Dear colleague,

The edge velocity of a single MoS₂ domain on sapphire, read at several radii, determines two parameters of its growth: the flux $F$ of metal that reaches the surface, and the length $d$ over which that metal diffuses before it desorbs. I derive the relation between these quantities below, invert it for a set of readings, and follow the errors of the readings into the result.

## The readings

The table gives the edge velocity $v=dR/dt$ of one domain at $N=6$ radii $R$. The values are made for this exercise and rounded as data would be.

| Reading $i$ | Radius $R_i$ (nm) | Velocity $v_i$ (nm/s) |
|---|---|---|
| 1 | 50 | 18.4 |
| 2 | 100 | 11.0 |
| 3 | 200 | 7.79 |
| 4 | 500 | 5.01 |
| 5 | 2000 | 4.52 |
| 6 | 8000 | 4.91 |

Each velocity carries an independent random error of zero mean and relative standard deviation $\sigma$ = 3 %, which I treat as the standard deviation of $\ln v_i$. I take the radii as free of error at first and relax this later. The problem is to find $F$ and $d$ with their uncertainties.

## The model

The inferred values belong to a model with the following premises.

1. The domain is a circular monolayer with no neighbours, and no second layer nucleates on it.
2. Sulfur is in excess, so that each metal-bearing growth unit that reaches the edge adds one formula unit of MoS₂, of area $A$.
3. Growth units land with a constant, uniform flux $F$, diffuse independently with coefficient $D$, and desorb after a mean time $\tau$. All three quantities are the same on the sapphire and on top of the domain. The diffusion length is $d=\sqrt{D\tau}$.
4. The edge absorbs perfectly from both sides, so the density of mobile units vanishes there.
5. During a time $\tau$ the edge moves a distance small compared with both $R$ and $d$, and the density is taken as stationary at each radius.

I describe the layer as a hexagonal lattice with one formula unit per cell. For its lattice constant I adopt the compiled value of bulk 2H-MoS₂ at room temperature, $a$ = 3.16 Å (listed in arXiv:1605.07067). Then $A=\sqrt3\,a^2/2$ = 0.0865 nm².

## From the parameters to the velocity

The number $n(r)$ of mobile units per area, at a distance $r$ from the centre of the domain, obeys

$$D\left(\frac{d^2n}{dr^2}+\frac1r\frac{dn}{dr}\right)-\frac n\tau+F=0,\qquad n(R)=0. \tag{1}$$

The constant $F\tau$ is a particular solution. The homogeneous solutions are the modified Bessel functions $I_0(r/d)$ and $K_0(r/d)$. The density must be finite at the centre, which excludes $K_0$ inside, and bounded far away, which excludes $I_0$ outside. With $x=R/d$,

$$n_{\rm in}=F\tau\left[1-\frac{I_0(r/d)}{I_0(x)}\right],\qquad n_{\rm out}=F\tau\left[1-\frac{K_0(r/d)}{K_0(x)}\right].$$

The numbers of units that arrive per time and per length of edge are $J_{\rm out}=D\,n_{\rm out}'(R)$ from the sapphire and $J_{\rm in}=-D\,n_{\rm in}'(R)$ from the top of the domain. Since $I_0'=I_1$, $K_0'=-K_1$ and $D\tau/d=d$,

$$J_{\rm out}=Fd\,\frac{K_1(x)}{K_0(x)},\qquad J_{\rm in}=Fd\,\frac{I_1(x)}{I_0(x)}.$$

The area of the domain grows at the rate $2\pi R\,v=2\pi R\,A\,(J_{\rm out}+J_{\rm in})$. Hence

$$v=AFd\,g(x),\qquad g(x)=\frac{K_1(x)}{K_0(x)}+\frac{I_1(x)}{I_0(x)}=\frac{1}{x\,I_0(x)K_0(x)}, \tag{2}$$

where the last form follows from the Wronskian relation $I_0K_1+I_1K_0=1/x$.

For large $x$ the two ratios have the expansions

$$\frac{K_1}{K_0}=1+\frac1{2x}-\frac1{8x^2}+\dots,\qquad \frac{I_1}{I_0}=1-\frac1{2x}-\frac1{8x^2}+\dots$$

The terms in $1/x$ cancel, leaving $g=2-1/(4x^2)+\dots$ A large domain therefore approaches, from below, the velocity

$$v_\infty=2AFd,$$

as if it collected all the units that land in a strip of width $d$ on each side of its edge. For small $x$ we have $I_0\to1$ and $K_0\simeq\ln(2/x)-\gamma$, with $\gamma$ Euler's constant, so that

$$v\simeq\frac{AFd^2}{R\,[\ln(2d/R)-\gamma]}\qquad(R\ll d).$$

Large domains thus measure the product $Fd$, while small ones measure $Fd^2$ divided by a logarithm. This difference is what allows $F$ and $d$ to be separated.

## The sensitivity of each reading

With lengths and times expressed in fixed units, put $p=\ln(AF)$ and $q=\ln d$. Equation (2) becomes $\ln v=p+q+\ln g(R/d)$, and its derivatives are

$$\frac{\partial\ln v}{\partial p}=1,\qquad \frac{\partial\ln v}{\partial q}=w(x),\qquad \frac{\partial\ln v}{\partial\ln R}=1-w(x), \tag{3}$$

with

$$w(x)=1-\frac{x\,g'(x)}{g(x)}=2+x\,\frac{I_1(x)}{I_0(x)}-x\,\frac{K_1(x)}{K_0(x)}. \tag{4}$$

The two limits above give $w\to2$ for $x\to0$ and $w\to1$ for $x\to\infty$. In between, $w$ passes through 1 at $x_*$ = 1.08. There the velocity has a minimum as a function of radius, with $g$ = 1.875, which is 6.3 % below its limiting value 2. A velocity that falls with radius and then rises slightly is therefore a property of the model at constant flux.

## The inversion

For a trial value of $d$, each reading gives its own estimate of $p$:

$$u_i(d)=\ln\frac{v_i}{d\,g(R_i/d)}.$$

I choose the parameters that bring these estimates into the closest agreement, by minimising

$$\chi^2=\frac1{\sigma^2}\sum_{i=1}^N\,(u_i-p)^2.$$

Let a bar denote the mean over the readings, and write $w_i=w(R_i/d)$. The condition $\partial\chi^2/\partial p=0$ gives $p=\bar u$. Because $du_i/dq=-w_i$, the condition $\partial\chi^2/\partial q=0$ then reads

$$\sum_i\,(u_i-\bar u)\,w_i=0. \tag{5}$$

This is one equation for the single unknown $d$. Solving it numerically between 0.5 and 3 µm gives

- $d$ = 1.25 µm,
- $AF=e^{\bar u}$ = 0.00192 monolayers per second,
- $F$ = 2.22 × 10¹² cm⁻² s⁻¹,
- $v_\infty$ = 4.80 nm/s.

The lattice constant enters at the last stage, in converting $AF$ to $F$; it affects neither $d$ nor $v_\infty$. The fitted curve has its minimum at $R=x_*d$ = 1.35 µm and compares with the readings as follows. The residual is $\ln(v_i/v_{\rm fit})$.

| $i$ | $x_i$ | $w_i$ | $v_{\rm fit}$ (nm/s) | Residual (%) |
|---|---|---|---|---|
| 1 | 0.0399 | 1.702 | 18.0 | 2.1 |
| 2 | 0.0798 | 1.630 | 11.3 | -3.0 |
| 3 | 0.160 | 1.521 | 7.59 | 2.6 |
| 4 | 0.399 | 1.295 | 5.18 | -3.3 |
| 5 | 1.60 | 0.944 | 4.56 | -0.9 |
| 6 | 6.38 | 0.993 | 4.79 | 2.5 |

The minimum is $\chi^2$ = 4.3, close to the value $N-2=4$ expected for a linearised fit of two parameters. Both extremes of $d$ fit far worse. For $d\to0$ the model velocity is the same at all radii, and $\chi^2$ tends to 1700. For $d\to\infty$ it is proportional to $1/R$, and $\chi^2$ tends to 1.2 × 10⁴.

## How random errors carry through

Start from readings that lie on the model curve, and change each $\ln v_i$ by a small amount $\epsilon_i$. I work to first order in these changes and evaluate the $w_i$ at the fitted $d$. By (3), the fit responds with the shifts $\delta p$ and $\delta q$ that minimise $\sum_i(\epsilon_i-\delta p-w_i\,\delta q)^2$. Setting both derivatives to zero gives

$$\delta q=\frac1S\sum_i\,(w_i-\bar w)\,\epsilon_i,\qquad \delta p=\bar\epsilon-\bar w\,\delta q,\qquad S=\sum_i\,(w_i-\bar w)^2. \tag{6}$$

For independent errors of variance $\sigma^2$, the variance of $\delta q$ is $\sigma^2/S$ and that of $\bar\epsilon$ is $\sigma^2/N$. These two quantities are uncorrelated, because their covariance is proportional to $\sum_i(w_i-\bar w)=0$. At fixed $A$, the logarithm of any product $Fd^m$ changes by

$$\delta p+m\,\delta q=\bar\epsilon+(m-\bar w)\,\delta q,$$

so the relative standard deviations are

$$\sigma_{\ln d}=\frac{\sigma}{\sqrt S},\qquad \sigma_{\ln(Fd^m)}=\sigma\sqrt{\frac1N+\frac{(m-\bar w)^2}{S}}. \tag{7}$$

Our radii give $\bar w$ = 1.35 and $S$ = 0.527, with these results:

| Quantity | Exponent $m$ | Relative standard deviation (%) |
|---|---|---|
| $d$ | – | 4.1 |
| $F$ | 0 | 5.7 |
| $v_\infty=2AFd$ | 1 | 1.9 |
| $Fd^{\bar w}$ | $\bar w$ | 1.2 |

The last row is the best determined product of this form, since $m=\bar w$ removes the second term under the root. The velocity $v_\infty$ is known better than either of its factors because their errors are opposed. From (6) the covariance of $p$ and $q$ is $-\bar w\sigma^2/S$, and their correlation coefficient is

$$\rho=-\frac{\bar w}{\sqrt{\bar w^2+S/N}},$$

here −0.977. Please quote $\rho$ together with $F$ and $d$, since the error of a quantity built from both depends on it.

Equation (7) also tells you which radii to measure: the information on $d$ lies in the spread of the $w_i$. For two readings $i$ and $j$ we have $S=(w_i-w_j)^2/2$, and therefore

$$\sigma_{\ln d}=\frac{\sqrt2\,\sigma}{|w_i-w_j|}.$$

The smallest and the largest radius together would give 6.0 %. The two largest radii would give 85 %, an uncertainty comparable with $d$ itself, because both of their $w_i$ lie near 1. To separate $F$ from $d$, pair domains much smaller than $d$ with domains larger than $d$.

The steep fall of the velocity at small radii levels off into a shallow minimum at 1.35 µm, beyond which the curve approaches $v_\infty$ from below. The plot shows (2) with the fitted $d$ = 1.25 µm and $AF$ = 0.00192 monolayers per second, together with the six readings, on logarithmic axes where the slope is $1-w$. The two largest domains both lie on the nearly flat part, so the spread of the $w_i$ that fixes $d$ comes from combining them with the small domains on the steep part.

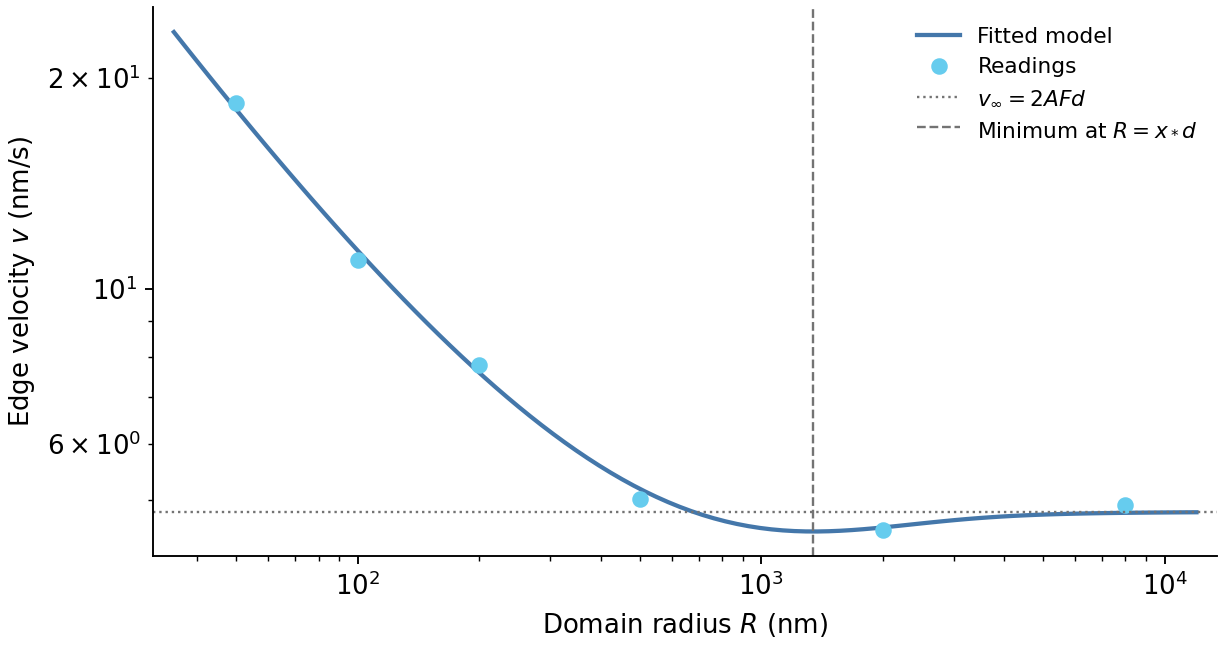

## How systematic errors carry through

Now let the recorded $\ln R_i$ be too large by a small amount $\eta_i$. By (3), the model value of $\ln v_i$ moves by $(1-w_i)\eta_i$. The fit responds to the difference between reading and model, so (6) holds with the replacement

$$\epsilon_i\;\to\;\epsilon_i+(w_i-1)\,\eta_i. \tag{8}$$

**An error of the clock** multiplies all velocities by one factor and leaves the radii unchanged. All $\epsilon_i$ are then equal, and (6) gives $\delta q=0$ and $\delta p=\bar\epsilon$. The whole error goes into $F$.

**An error of the length scale** multiplies radii and velocities by the same factor, so that $\epsilon_i=\eta_i=\lambda$. The combination (8) equals $w_i\lambda$, which gives $\delta q=\lambda$ and $\delta p=0$. The whole error goes into $d$.

**A constant displacement of the apparent edge**, outward by $b$, cancels in the velocities but gives $\eta_i=b/R_i$. Then

$$\delta q=\frac bS\sum_i\frac{(w_i-\bar w)(w_i-1)}{R_i}. \tag{9}$$

For an assumed displacement $b$ = 5 nm, this makes $\ln d$ too large by 0.068, and (6) makes $\ln F$ too small by 0.072. As a check, repeating the full fit with every radius reduced by $b$ lowers $\ln d$ by 0.071. The bias exceeds the random error of $d$, and more than half of it comes from the smallest domain. To keep it below the random error you need to locate the edge to within 3.0 nm.

## What remains open, and a prediction

The parameters $D$ and $\tau$ enter (2) through their product, so these readings cannot separate them. Premise 5 does restrict them. The shortest of the times $\min(R_i,d)/v_i$ is $R_1/v_1$ = 2.7 s. The analysis therefore applies if $\tau$ is much shorter than this time or, equivalently, if $D$ is much larger than $d^2v_1/R_1$ = 5.8 × 10⁻⁹ cm²/s.

The fitted parameters also predict the time a domain needs to grow from one radius to another. Equation (2) gives $dx/dt=AF/(xI_0K_0)$. Define

$$H(x)=\frac{x^2}{2}\left[I_0(x)K_0(x)+I_1(x)K_1(x)\right].$$

With $I_1'=I_0-I_1/x$ and $K_1'=-K_0-K_1/x$, differentiation yields $H'=xI_0K_0$. The time from $R_1$ to $R_6$ is thus

$$t=\frac{H(x_6)-H(x_1)}{AF}. \tag{10}$$

Since $dx_i/dq=-x_i$, its error is $\delta\ln t=-(\delta p+m\,\delta q)$, with

$$m=\frac{x_6^2I_0(x_6)K_0(x_6)-x_1^2I_0(x_1)K_0(x_1)}{H(x_6)-H(x_1)}.$$

Here $m$ = 1.01, and (7) applies with this exponent. The model predicts that your domain grows from 50 nm to 8000 nm in $t$ = 1660 s, with a relative standard deviation of 1.9 % from the random errors of the velocities.

With best wishes